Current-driven runaway of a resistive heater

Premises for all problems. A heater and the waveguide beneath it form one body of uniform temperature T and heat capacity C. The surroundings are at T₀, and ΔT = T − T₀. The body loses heat at the rate ΔT/R_th, where R_th is its thermal resistance. The electrical resistance of the heater is

R = R₀(1 + aΔT), with a > 0.

R₀, a, R_th and C are constants, and both linear laws are taken to hold at every temperature considered. A state is called admissible if R > 0. The circuit has no inductance or capacitance, so current and voltage follow R without delay. The source is constant once it is switched on.

Problem 1. Heat balance and stability

(a) Write the heat balance in dimensionless form for a fixed current I and for a fixed voltage V.
(b) Find the condition under which a steady state is stable.

Solution. (a) The stored heat changes at the rate of the Joule power P less the loss:

C dΔT/dt = P − ΔT/R_th.

Multiply by aR_th and define u = aΔT, p = aR_th P and τ = R_th C. Then R = R₀(1 + u), admissible states have u > −1, and

τ du/dt = p − u. (1)

Introduce the scales

I_c = 1/√(aR_th R₀), V₀ = I_c R₀ = √(R₀/(aR_th)), (2)

and put x = I²/I_c² and y = V²/V₀². The powers P = I²R and P = V²/R become

p = x(1 + u) at fixed current,
p = y/(1 + u) at fixed voltage. (3)

(b) A steady state satisfies p = u. Add a small deviation δ to its value of u. To first order in δ, equation (1) gives

τ dδ/dt = −(1 − G)δ, where G = dp/du = R_th dP/dT. (4)

The loop gain G is evaluated at the steady state with the source held fixed. The deviation grows if G > 1. It decays if G < 1, with the time constant

τ_eff = τ/(1 − G). (5)

Problem 2. Steady state at fixed current

(a) Find the steady temperature rise and the currents for which it is admissible.
(b) Obtain the same result by adding up successive rounds of heating, and interpret the threshold.

Solution. (a) The condition p = u reads x(1 + u) = u. For x ≠ 1 it gives

u = x/(1 − x), R = R₀/(1 − x). (6)

For x < 1 the resistance is positive. Restoring the units,

ΔT = R_th I²R₀/(1 − aR_th I²R₀), for I < I_c. (7)

The rise diverges as I² approaches I_c² = 1/(aR_th R₀) from below. At x = 1 the steady condition becomes 1 + u = u, which has no solution. For x > 1 the root (6) has R < 0 and is not admissible. There is therefore no admissible steady state for I ≥ I_c.

(b) The power in the cold resistance produces the rise u = x. This rise increases the resistance by the fraction x, and the extra power adds x² to u. The next round adds x³, and so on:

u = x + x² + x³ + …

The series converges to x/(1 − x) for x < 1 and diverges for x ≥ 1. Its ratio is the loop gain, since (3) and (4) give G = x. Each kelvin of rise adds aI²R₀ to the power and 1/R_th to the loss, and I_c is the current at which these two slopes are equal.

Problem 3. Runaway in time

A current is switched on at t = 0, when ΔT = 0.

(a) Find u(t) below, at and above the threshold.
(b) For I > I_c, find the time needed to reach a given rise ΔT_m.

Solution. (a) Equations (1) and (3) give the linear equation

τ du/dt = x − (1 − x)u.

For x ≠ 1 its solution with u(0) = 0 is

u(t) = [x/(1 − x)] [1 − exp(−(1 − x)t/τ)]. (8)

For x < 1 this tends to the steady state (6) with the time constant τ/(1 − x), in agreement with (5). The steady state is stable, but its settling time diverges at the threshold along with its temperature.

For x = 1 the equation is τ du/dt = 1, so u = t/τ.

For x > 1, equation (8) is better written as

u(t) = [x/(x − 1)] [exp((x − 1)t/τ) − 1].

This is the runaway. The temperature is finite at each finite time and grows without bound, with the exponential growth time τ/(x − 1). A different starting temperature does not prevent it: for x ≥ 1 and any admissible u,

τ du/dt = 1 + (x − 1)(1 + u) ≥ 1.

(b) Set u(t) = u_m = aΔT_m and solve for t:

t_m = [τ/(x − 1)] ln[1 + (x − 1)u_m/x]. (9)

Problem 4. Fixed voltage

(a) Show that every voltage gives one admissible steady state, and that it is reached from every admissible starting state.
(b) Find its loop gain and time constant.
(c) Find the steady current, and relate it to I_c.

Solution. (a) The condition p = u now reads u(1 + u) = y, with the roots

u₊ = [√(1 + 4y) − 1]/2, u₋ = −[√(1 + 4y) + 1]/2.

Since u₋ ≤ −1, this root is not admissible. The root u₊ is finite and non-negative for every y ≥ 0, and gives

ΔT = [√(1 + 4aR_th V²/R₀) − 1]/(2a). (10)

In terms of the two roots, equation (1) factorises:

τ du/dt = (u₊ − u)(u − u₋)/(1 + u).

For u > −1 both u − u₋ and 1 + u are positive, so du/dt has the sign of u₊ − u. Every admissible starting state therefore moves monotonically to u₊. Voltage drive has a finite, stable steady state at every voltage.

(b) Differentiating (3) and using y = u(1 + u) at the steady state gives

G = −y/(1 + u)² = −u/(1 + u), τ_eff = τ(1 + u)/(1 + 2u). (11)

For V > 0 the feedback is negative, because warming lowers V²/R. The time constant lies between τ/2 and τ.

(c) From V = V₀√y and I = V/R,

V = V₀√(u(1 + u)), I = I_c√(u/(1 + u)). (12)

The second relation is equivalent to (6), so both drives have the same steady current–voltage curve. Along it the voltage increases without bound, while the current approaches I_c from below. Each voltage selects a point of this curve, whereas a current I ≥ I_c selects none.

Problem 5. Source resistance and sensitivities

A source of open-circuit voltage V_s and finite internal resistance R_s ≥ 0 feeds the heater.

(a) Decide whether runaway can occur.
(b) For any of the drives, find how the steady temperature responds to a small change of the source setting or of the surrounding temperature.

Solution. (a) The power is P = V_s²R/(R + R_s)². With r = R_s/R₀, the steady condition becomes

V_s²/V₀² = [u/(1 + u)] (1 + r + u)².

A steady state has u = p ≥ 0. In this range both factors on the right increase with u, and their product runs from zero to infinity. Each V_s thus has one steady state.

To find its gain, use d ln P/dR = (R_s − R)/[R(R_s + R)], dR/dT = aR₀ and R_th P = ΔT in (4):

G = [u/(1 + u)] (R_s − R)/(R_s + R). (13)

The first factor is below 1 and the second has a magnitude of at most 1. Hence |G| < 1, the state is stable, and no runaway occurs at finite R_s. The choice R_s = 0 returns (11). For I < I_c, the limit R_s → ∞ at fixed V_s/R_s = I gives G = u/(1 + u) = x, the gain of current drive. A matched source, R_s = R, has G = 0.

(b) Let s denote the source setting I, V or V_s. At fixed heater temperature P is proportional to s². Let the surroundings shift by dT₀ while the function R(T) stays unchanged. Differentiating the balance T − T₀ = R_th P gives

dT − dT₀ = 2ΔT ds/s + G dT.

It follows that

∂T/∂T₀ = 1/(1 − G), ∂ ln ΔT/∂ ln s = 2/(1 − G). (14)

The factor 1/(1 − G) equals 1 + u for current drive, 1 for the matched source and (1 + u)/(1 + 2u) for voltage drive. By (5) the same factor multiplies the time constant.

Problem 6. Operating point of an undercut titanium heater

A titanium strip tunes a silicon waveguide from which the substrate has been etched away. Represent it by a model with the following assumed parameters, so that all numerical results belong to the model and are not measured properties of titanium or silicon:

heated length ℓ = 100 μm and strip width w = 1 μm;
sheet resistance at T₀, R_sq = 5 Ω;
temperature coefficient a = 0.002 K⁻¹;
thermal resistance R_th = 40 K/mW with the undercut and 2.5 K/mW without it;
heat capacity of the undercut body C = 5 nJ/K;
constant thermo-optic coefficient of the mode dn_eff/dT = 0.0002 K⁻¹.

The vacuum wavelength is λ = 1550 nm, and ℓ is taken as independent of temperature.

(a) Find I_c with and without the undercut.
(b) Find the current and voltage for a phase shift of 2π.
(c) Compare the three drives at this operating point.

Solution. (a) The cold resistance is R₀ = R_sq ℓ/w = 500 Ω. With the undercut, (2) gives I_c = 5 mA and V₀ = 2.50 V, and the thermal time constant is τ = 200 μs. Without the undercut the threshold is 20 mA. Since I_c is proportional to 1/√R_th, the undercut lowers it by the factor 4.

(b) The phase shift is Δφ = 2πℓ(dn_eff/dT)ΔT/λ. A shift of 2π requires

ΔT = λ/(ℓ dn_eff/dT) = 77.5 K.

Then u = 0.155 and R = 577.5 Ω. The undercut heater takes the power ΔT/R_th = 1.94 mW, and (12) gives

I = 1.83 mA, V = 1.06 V.

Without the undercut the same rise needs 31 mW, supplied by 7.33 mA at 4.23 V. In both cases I/I_c = √(u/(1 + u)) = 0.366. At a prescribed temperature rise the undercut thus lowers the operating current and the threshold in the same proportion.

(c) Equations (5), (13) and (14) give for the undercut heater:

Current drive: G = 0.134, τ_eff = 231 μs, ∂T/∂T₀ = 1.155, ∂ ln ΔT/∂ ln I = 2.31.
Matched source: G = 0, τ_eff = 200 μs, ∂T/∂T₀ = 1, ∂ ln ΔT/∂ ln V_s = 2.
Voltage drive: G = −0.134, τ_eff = 176 μs, ∂T/∂T₀ = 0.882, ∂ ln ΔT/∂ ln V = 1.76.

All three are stable. Of the three, voltage drive settles fastest and passes the smallest part of a drift of the surroundings on to the optical phase.

Problem 7. Overdriving the undercut heater

The heater of Problem 6 has an assumed permitted rise of ΔT_m = 400 K. Starting from ΔT = 0, the undercut heater is given the setting that produces 2π without the undercut.

(a) What happens if that setting is the current?
(b) What happens if it is the voltage?
(c) Find the largest constant current and voltage that respect the permitted rise. Show that a voltage limit protects the heater at any set current.

Solution. (a) The current of 7.33 mA exceeds I_c = 5 mA and corresponds to x = 2.15. There is no admissible steady state, and the temperature runs away with the growth time τ/(x − 1) = 174 μs. With u_m = aΔT_m = 0.800, equation (9) shows that the permitted rise is reached after

t_m = 62.0 μs.

(b) The voltage of 4.23 V corresponds to y = 2.86. By (10) the model settles at ΔT = 632 K. This state is finite and stable, but it lies above the permitted rise, so the voltage has to be limited as well.

The outcomes of (a) and (b) can be read from the steady current–voltage curve (12), plotted for $R_{\mathrm{th}}$ = 40 K/mW with the undercut and 2.5 K/mW without it, at the same $R_0$ and $a$. The lines of set current, 7.33 mA, and set voltage, 4.23 V, cross on the curve without the undercut, at its 2π operating point. The curve of the undercut heater stays below $I_c$ = 5 mA, so the voltage line still meets it in a steady state, whereas the current line never does.

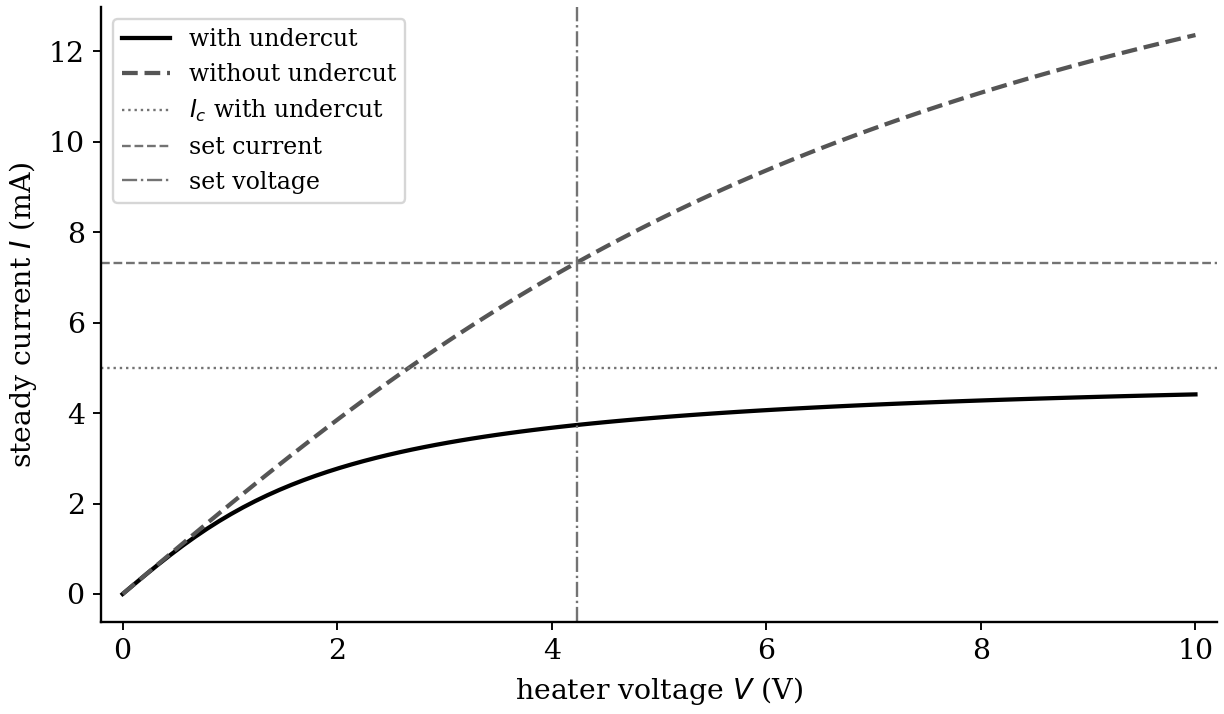

(c) Both expressions in (12) increase with u, and the temperature approaches its steady value monotonically. The largest settings are therefore

I_m = I_c√(u_m/(1 + u_m)) = 3.33 mA,
V_m = V₀√(u_m(1 + u_m)) = 3 V.

A current source whose output voltage cannot exceed V_m delivers the smaller of the two powers I²R and V_m²/R. At u = u_m this means

p ≤ (V_m/V₀)²/(1 + u_m) = u_m.

By (1), du/dt ≤ 0 there, so the temperature cannot cross the permitted rise, whatever current is set. The 2π operating point needs 1.06 V, which is below V_m. A voltage limit of 3 V therefore leaves the full 2π tuning range available and prevents runaway of the undercut heater.